Clamping criterion for a continuous transition in a ferroelectric film

A crystal whose stress-free energy is a₁P² + a₁₁P⁴ + a₁₁₁P⁶, with a₁₁ < 0 and a₁₁₁ > 0, becomes polar by a jump. Held in its plane by a substrate and polarised uniformly along the normal, the same crystal has the quartic coefficient a₁₁ + Q₁₂²/(s₁₁ + s₁₂), where Q₁₂ is an electrostrictive coefficient and s₁₁, s₁₂ are elastic compliances. It becomes polar continuously if this sum is positive at the transition. The comments below state the premises and supply the steps.

1. What is being assumed

The crystal. The nonpolar, unstressed crystal is cubic, with lattice constant a₀. Axes 1, 2, 3 are the cube axes, and axis 3 is the film normal. Strains eᵢ are small and are measured from this cubic state at the same temperature. Stresses σᵢ are positive in tension. Indices 4, 5, 6 denote the shears 23, 31, 12, with engineering shear strains. Energies are per unit volume, and units are SI.

The energy. The polarisation P lies along axis 3; comment 9 gives conditions under which the film chooses this direction. Write x = P², so that x ≥ 0. Apart from a function of temperature alone, the Gibbs energy at zero stress is

g(x) = a₁x + a₁₁x² + a₁₁₁x³,  a₁ = α(T − T₀),  (1)

with α > 0 and a₁₁₁ > 0. With linear elasticity and an electrostrictive coupling quadratic in P, the Gibbs energy under stress is

G = g(x) − ½s₁₁(σ₁² + σ₂² + σ₃²) − s₁₂(σ₁σ₂ + σ₂σ₃ + σ₃σ₁) − ½s₄₄(σ₄² + σ₅² + σ₆²) − [Q₁₁σ₃ + Q₁₂(σ₁ + σ₂)]x.  (2)

The compliances sᵢⱼ are those at fixed P, and their matrix is positive definite. All coefficients other than a₁ are independent of temperature, except that comment 8 lets a₁₁ vary.

The film. It is laterally infinite, and its polarisation and strain are uniform. It is bonded coherently to a rigid substrate with a square surface lattice of constant aₛ, so that

e₁ = e₂ = u = (aₛ − a₀)/a₀,  e₆ = 0.  (3)

The misfit strain u is taken to be independent of temperature. The upper surface carries no load.

The electrodes. They screen the polarisation charge completely, carry no stress and are short-circuited. The field E in a uniform film is the voltage divided by the thickness, so E = 0 and no depolarisation energy enters.

Equilibrium. The equilibrium state is the global minimum of the free energy among uniform states, with fluctuations left out. The transition is called continuous, or second order, if the equilibrium P goes to zero without a jump, and first order if it jumps.

2. Why s₁₁ + s₁₂ is positive

The block of the compliance matrix that connects normal stresses with normal strains has s₁₁ on the diagonal and s₁₂ elsewhere. Its eigenvalue for the vector (1, 1, 1) is s₁₁ + 2s₁₂, and its eigenvalue for any vector perpendicular to this is s₁₁ − s₁₂. Both are positive by premise. The combination

S = s₁₁ + s₁₂ = (2/3)(s₁₁ + 2s₁₂) + (1/3)(s₁₁ − s₁₂)

is a weighted mean of the two, so S > 0 whatever the sign of s₁₂. This fixes the sign of the correction derived below.

3. Three strains and three stresses are prescribed

The unloaded surface requires σ₃ = σ₄ = σ₅ = 0 there, and by uniformity these stresses vanish throughout the film. Equation (3) supplies the other three conditions. The strains follow from (2) as eᵢ = −∂G/∂σᵢ. With σ₃ = 0 they are

e₁ = s₁₁σ₁ + s₁₂σ₂ + Q₁₂x,
e₂ = s₁₂σ₁ + s₁₁σ₂ + Q₁₂x,
e₃ = s₁₂(σ₁ + σ₂) + Q₁₁x,
e₆ = s₄₄σ₆.

The last line gives σ₆ = 0. Subtracting the second line from the first gives (s₁₁ − s₁₂)(σ₁ − σ₂) = 0, so the two in-plane stresses have a common value σ. The first line then reads u = Sσ + Q₁₂x, and therefore

σ = (u − Q₁₂x)/S,  e₃ = 2s₁₂σ + Q₁₁x.  (4)

Here Q₁₂x is the in-plane strain that the crystal would adopt if it were free, and u is the strain it is forced to have. The stress is proportional to their difference, and so it changes as the polarisation grows.

4. Which potential is minimised

The substrate does not move, the upper surface is unloaded and the voltage is zero. The surroundings therefore do no work on the film when P changes. At fixed temperature the quantity to minimise is then the Helmholtz energy

F = G + Σσᵢeᵢ.

In this sum the terms with i = 3, 4, 5, 6 vanish because their stresses do, and the remaining two give 2σu. Setting σ₁ = σ₂ = σ in (2) gives

G = g(x) − Sσ² − 2Q₁₂σx.  (5)

Hence F = g(x) − Sσ² + 2σ(u − Q₁₂x). By (4) the last bracket equals Sσ, so F = g(x) + Sσ², or

F = g(x) + (u − Q₁₂x)²/S.  (6)

The film has the energy of the free crystal plus the elastic energy needed to make it fit the substrate. Expanding the square and collecting powers of x gives

F = u²/S + Ax + Bx² + a₁₁₁x³,  (7)

A = a₁ − 2Q₁₂u/S,  B = a₁₁ + Q₁₂²/S.  (8)

The sixth-order coefficient is unchanged because the added term is a polynomial of second degree in x. Since S > 0, clamping raises the quartic coefficient for either sign of Q₁₂.

The term 2σu cannot be dropped, although u is constant, because σ depends on P. Inserting (4) into (5) without it gives g(x) − u²/S + Q₁₂²x²/S. This expression has the quartic coefficient B, but it lacks the change of the quadratic coefficient.

The equation of state decides between the two expressions. The field is E = ∂G/∂P at fixed stress, and (5) gives

E = 2P[g′(x) − 2Q₁₂σ],

where a prime denotes d/dx. Inserting (4) after the differentiation gives

E = 2P(A + 2Bx + 3a₁₁₁x²).

This is dF/dP as calculated from (7), so the stationary points of F are the states with E = 0.

5. A constant stress does not change the quartic coefficient

Suppose that the crystal were loaded with a fixed biaxial stress instead of being bonded. The potential to minimise would be (5) with σ constant. Its quadratic coefficient would be a₁ − 2Q₁₂σ, and its quartic coefficient would still be a₁₁.

The two changes in (8) thus come from the two parts of the stress (4). The constant part u/S shifts the quadratic coefficient, as a fixed load does. The part −Q₁₂x/S is the reaction of the substrate to the growth of P. It opposes the spontaneous strain and produces the term Q₁₂²/S. That term does not contain u, so a film that matches the substrate perfectly in its nonpolar state receives the same quartic correction as a strongly mismatched one.

6. Why Q₁₁ is absent, and which a₁₁ is meant

Let eᵢ⁰ be the stress-free strains, here e₁⁰ = e₂⁰ = Q₁₂x and e₃⁰ = Q₁₁x, and let δᵢ = eᵢ − eᵢ⁰ be the elastic strains. Equation (2) has the form G = g − ½Σsᵢⱼσᵢσⱼ − Σσᵢeᵢ⁰, so that δᵢ = Σsᵢⱼσⱼ. Adding Σσᵢeᵢ gives

F = g + ½Σσᵢδᵢ = g + ½Σcᵢⱼδᵢδⱼ,

where the stiffness matrix cᵢⱼ is the inverse of the compliance matrix. Put δ₁ = δ₂ = δ = u − Q₁₂x, set the shears to zero and leave e₃ open. The elastic energy is (c₁₁ + c₁₂)δ² + 2c₁₂δδ₃ + ½c₁₁δ₃², and completing the square gives

F = g + (c₁₁ + c₁₂ − 2c₁₂²/c₁₁)δ² + ½c₁₁(δ₃ + 2c₁₂δ/c₁₁)².

The last term equals σ₃²/(2c₁₁). Since c₁₁ > 0, the film minimises it by adjusting its thickness until σ₃ = 0. This term contains all the dependence on Q₁₁, which therefore drops out. With δ₃ = −2c₁₂δ/c₁₁ the in-plane stress is (c₁₁ + c₁₂ − 2c₁₂²/c₁₁)δ. Comparison with (4) shows that the bracket equals 1/S, and (6) is recovered.

If e₃ were held fixed as well, the last term would remain, and the coefficient of x² would be

B + (c₁₁Q₁₁ + 2c₁₂Q₁₂)²/(2c₁₁).

The film's coefficient B thus lies between that of the free crystal and that of the crystal clamped in all directions. In (8), a₁₁ must be the coefficient at zero stress. The coefficient at zero strain already contains Q₁₂²/S, and using it would count this term twice.

7. Why the sign of B decides the order

By (1) and (8),

A = α(T − T_f),  T_f = T₀ + 2Q₁₂u/(αS),  (9)

and T_f is taken to be positive. It lies above T₀ when Q₁₂ and u have the same sign. Measured from the nonpolar state, the energy is

f(x) = F − u²/S = x(A + Bx + a₁₁₁x²),

to be minimised over x ≥ 0. Each x > 0 stands for two states ±P of equal energy. A polar minimum satisfies f′ = A + 2Bx + 3a₁₁₁x² = 0. Since a₁₁₁ > 0, the minimum is the larger root,

x = [−B + √(B² − 3a₁₁₁A)]/(3a₁₁₁).  (10)

There are three cases.

B > 0. For T ≥ T_f no term of f is negative, and f > 0 for every x > 0. The nonpolar state is the global minimum. For T < T_f the slope f′ starts from the negative value A and rises monotonically, so (10) is the global minimum. Multiplying the numerator and denominator of (10) by B + √(B² − 3a₁₁₁A) gives

x = −A/[B + √(B² − 3a₁₁₁A)].

This tends to zero at T_f, with the leading behaviour

P² ≈ α(T_f − T)/(2B).  (11)

The transition is continuous.

B = 0. The nonpolar state is again the minimum for T ≥ T_f. Below T_f, (10) gives P⁴ = α(T_f − T)/(3a₁₁₁). The polarisation still vanishes continuously, but as the fourth root of T_f − T. This borderline case is the tricritical point.

B < 0. Completing the square gives

f = x[a₁₁₁(x − xⱼ)² + A − B²/(4a₁₁₁)],  xⱼ = −B/(2a₁₁₁) > 0.  (12)

While A > B²/(4a₁₁₁), the square bracket is positive and the nonpolar state is the global minimum. When A = B²/(4a₁₁₁), the bracket vanishes at xⱼ, and the polar state has the same energy as the nonpolar one. For smaller A, f is negative at xⱼ, so the minimum is polar and is given by (10). Thus P² jumps from 0 to xⱼ at

T_c = T_f + B²/(4αa₁₁₁).  (13)

The transition is first order.

The entropy follows in all three cases from −dF/dT. The change of x with temperature does not contribute, because F is stationary in P, so the entropy relative to the nonpolar state is −αx. For B < 0 it jumps, and the latent heat is L = T_c αxⱼ. For B > 0 it is continuous and there is no latent heat. By (11) the heat capacity per unit volume then rises on cooling through T_f by the step T_f α²/(2B).

The same argument applies to the free crystal, with a₁, a₁₁ and T₀ in place of A, B and T_f. Its transition is first order when a₁₁ < 0. Clamping turns it into a second-order transition when

a₁₁ + Q₁₂²/(s₁₁ + s₁₂) > 0.  (14)

For a₁₁ < 0 this can be written as

κ = Q₁₂²/(S|a₁₁|) > 1.  (15)

If κ < 1, then B = (1 − κ)a₁₁ and the transition stays first order. By (12) and (13), the jump in P² is then that of the free crystal multiplied by 1 − κ, and the interval T_c − T_f is the free crystal's interval multiplied by (1 − κ)².

8. What "at the transition" means

With constant a₁₁ the criterion contains neither the temperature nor the misfit. Now let

a₁₁ = b₀ + b₁(T − T₀),  b₁ > 0.

Then B rises with temperature. The temperature T_f is still given by (9), because A does not contain a₁₁.

Suppose that B(T_f) > 0. At all higher temperatures both A and B are positive, so the film is nonpolar. Below T_f we have A < 0, and the two roots of f′ have the negative product A/(3a₁₁₁). There is then a single positive root, given by (10), which varies continuously with T and tends to zero at T_f. The transition is continuous.

Suppose instead that B(T_f) < 0. The quantity A − B²/(4a₁₁₁) in (12) is negative at T_f. It rises with T as long as B < 0, and it is positive by the time B reaches zero, since A > 0 there. It therefore passes through zero at a temperature where B is still negative, and at that temperature P² jumps by xⱼ.

The sum in (14) must thus be evaluated at the film's temperature T_f, and not at the transition temperature of the free crystal. Inserting (9) gives

B(T_f) = b₀ + Q₁₂²/S + 2b₁Q₁₂u/(αS).

For Q₁₂ ≠ 0 this vanishes at the tricritical misfit

u_t = −α(Sb₀ + Q₁₂²)/(2b₁Q₁₂).

For Q₁₂ < 0 the transition is second order when u < u_t and first order when u > u_t. The misfit affects the order by moving the transition to a temperature where a₁₁ has another value.

9. When the polarisation stays along the normal

Allow a uniform polarisation of any direction, and write x = P₁² + P₂² + P₃² and y = P₁² + P₂². Add three premises. First, the cube axes are easy axes of the free crystal, meaning that its energy at given x is at least g(x). Second, Q₁₂ < 0 < Q₁₁. Third, the misfit is compressive, u < 0.

By cubic symmetry the stress-free in-plane strains are

e₁⁰ = Q₁₁P₁² + Q₁₂(P₂² + P₃²),
e₂⁰ = Q₁₁P₂² + Q₁₂(P₁² + P₃²),

together with a shear e₆⁰ proportional to P₁P₂. With σ₃ = 0, the sum and difference of the relations δᵢ = Σsᵢⱼσⱼ give σ₁ + σ₂ = (δ₁ + δ₂)/S and σ₁ − σ₂ = (δ₁ − δ₂)/(s₁₁ − s₁₂). The elastic energy ½Σσᵢδᵢ of comment 6 becomes

W = [u − Q₁₂x − ½(Q₁₁ − Q₁₂)y]²/S + (Q₁₁ − Q₁₂)²(P₁² − P₂²)²/[4(s₁₁ − s₁₂)] + (e₆⁰)²/(2s₄₄).

The last two terms are not negative, and they vanish for y = 0. Define xᵤ = u/Q₁₂ > 0, the value of x at which a film polarised along the normal is free of stress.

For x ≤ xᵤ we have u − Q₁₂x ≤ 0. Any y > 0 makes the bracket in the first term more negative and raises W. In this range the normal direction has the lowest energy.

For x > xᵤ the energy in any direction is at least g(x), since W ≥ 0. Suppose that

g′(xᵤ) > 0 and g″(xᵤ) > 0.  (16)

The third derivative of g is 6a₁₁₁ > 0, so g then increases for all x beyond xᵤ. Every state with x > xᵤ has an energy above g(xᵤ), which by (6) is the energy of the normally polarised state at xᵤ. No such state can be the minimum.

Under the three added premises and (16), the global minimum among uniform states therefore has y = 0, and the analysis of (7) covers it.

10. Illustration: a model of BaTiO₃ on SrTiO₃

The geometry comes from compiled values. Tetragonal BaTiO₃ at 300 K has a = 3.994 Å and c = 4.034 Å (Wikipedia). Cubic SrTiO₃ at room temperature has aₛ = 3.905 Å (Zhang 2017).

The following are assumed parameters of a model crystal, taken to be independent of temperature and to have the cube axes as easy axes:

α = 4 × 10⁵ J m C⁻² K⁻¹ and T₀ = 380 K,
a₁₁ = -2 × 10⁸ J m⁵ C⁻⁴ and a₁₁₁ = 4 × 10⁹ J m⁹ C⁻⁶,
Q₁₁ = 0.1 m⁴ C⁻² and Q₁₂ = −0.04 m⁴ C⁻²,
s₁₁ = 8 × 10⁻¹² Pa⁻¹ and s₁₂ = -3 × 10⁻¹² Pa⁻¹.

These compliances satisfy the two inequalities of comment 2. The film is assumed to be fully coherent. All the results below belong to this model.

The misfit. Equation (3) needs the cubic constant a₀, whereas the tetragonal constant a already includes the spontaneous strain. At zero stress a = a₀(1 + Q₁₂x) and c = a₀(1 + Q₁₁x). Eliminating x gives

a₀ = (Q₁₁a − Q₁₂c)/(Q₁₁ − Q₁₂) = 4.005 Å,

and so u = −2.51 %. The same two relations give P² = (c − a)/[a₀(Q₁₁ − Q₁₂)], or P = 0.267 C/m². Equation (10), applied to the free model crystal at 300 K, gives 0.266 C/m². The assumed coefficients are thus consistent with the compiled lattice constants to within one percent in P.

The free crystal. Since a₁₁ < 0, its transition is first order. By (12) and (13) it occurs at 386.25 K, where P jumps to 0.158 C/m². The latent heat is 3.86 × 10⁶ J/m³.

The criterion. With S = 5.0 × 10⁻¹² Pa⁻¹, the clamping term is Q₁₂²/S = 3.2 × 10⁸ J m⁵ C⁻⁴. Hence

B = 1.2 × 10⁸ J m⁵ C⁻⁴,  κ = 1.6.

Criterion (15) is met. With the other parameters unchanged, it is met whenever |Q₁₂| exceeds √(S|a₁₁|) = 0.0316 m⁴ C⁻².

The direction. Here xᵤ = 0.627 C² m⁻⁴, and both inequalities (16) hold at 300 K. Since g′ rises with temperature and g″ does not change, they hold at all higher temperatures too. Throughout this range the polar state of the film is polarised along the normal.

The film. At 300 K, (10) gives P = 0.425 C/m². Equation (4) then gives σ = −3.57 GPa and an out-of-plane lattice constant a₀(1 + e₃) = 4.16 Å. By (9) the polarisation vanishes at T_f = 1383 K, where the heat capacity has a step of 9.22 × 10⁵ J m⁻³ K⁻¹.

Equation (10) gives the following polarisations at equal distances below the respective transition temperatures:

10 K below: free crystal 0.192 C/m², film 0.104 C/m².
1 K below: free crystal 0.164 C/m², film 0.0393 C/m².
0.1 K below: free crystal 0.159 C/m², film 0.0129 C/m².

As the transition is approached, the polarisation of the free model crystal tends to the finite value 0.158 C/m², while that of the clamped film tends to zero as the square root of T_f − T.

The free crystal's curve levels off at its jump, whereas that of the model film, with κ = 1.6, keeps falling and joins the line of slope 1/2 given by (11). The figure shows P from (10) against the distance below the respective transition on logarithmic axes, with the same α and a₁₁₁ throughout. A tricritical film, with B = 0, lies between the two and has the slope 1/4.

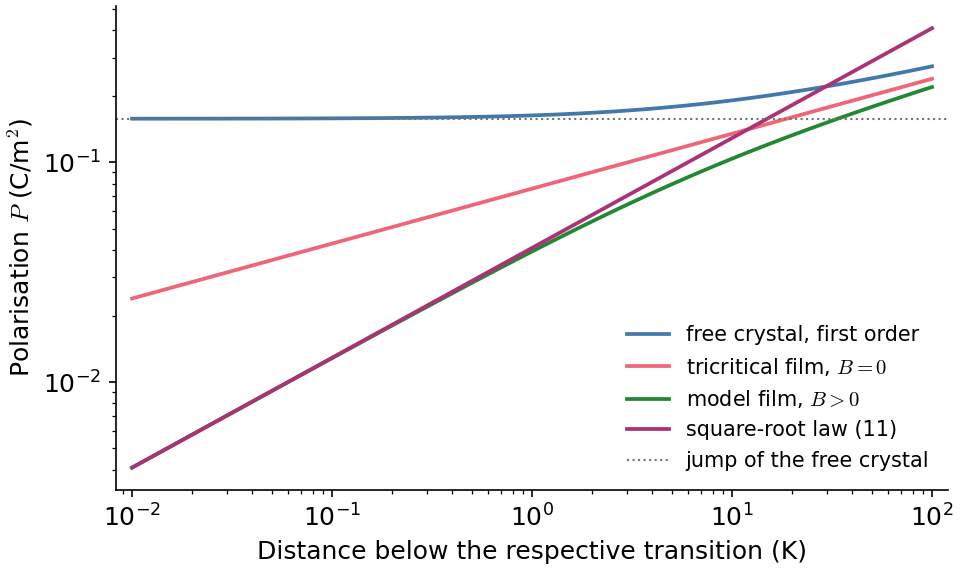

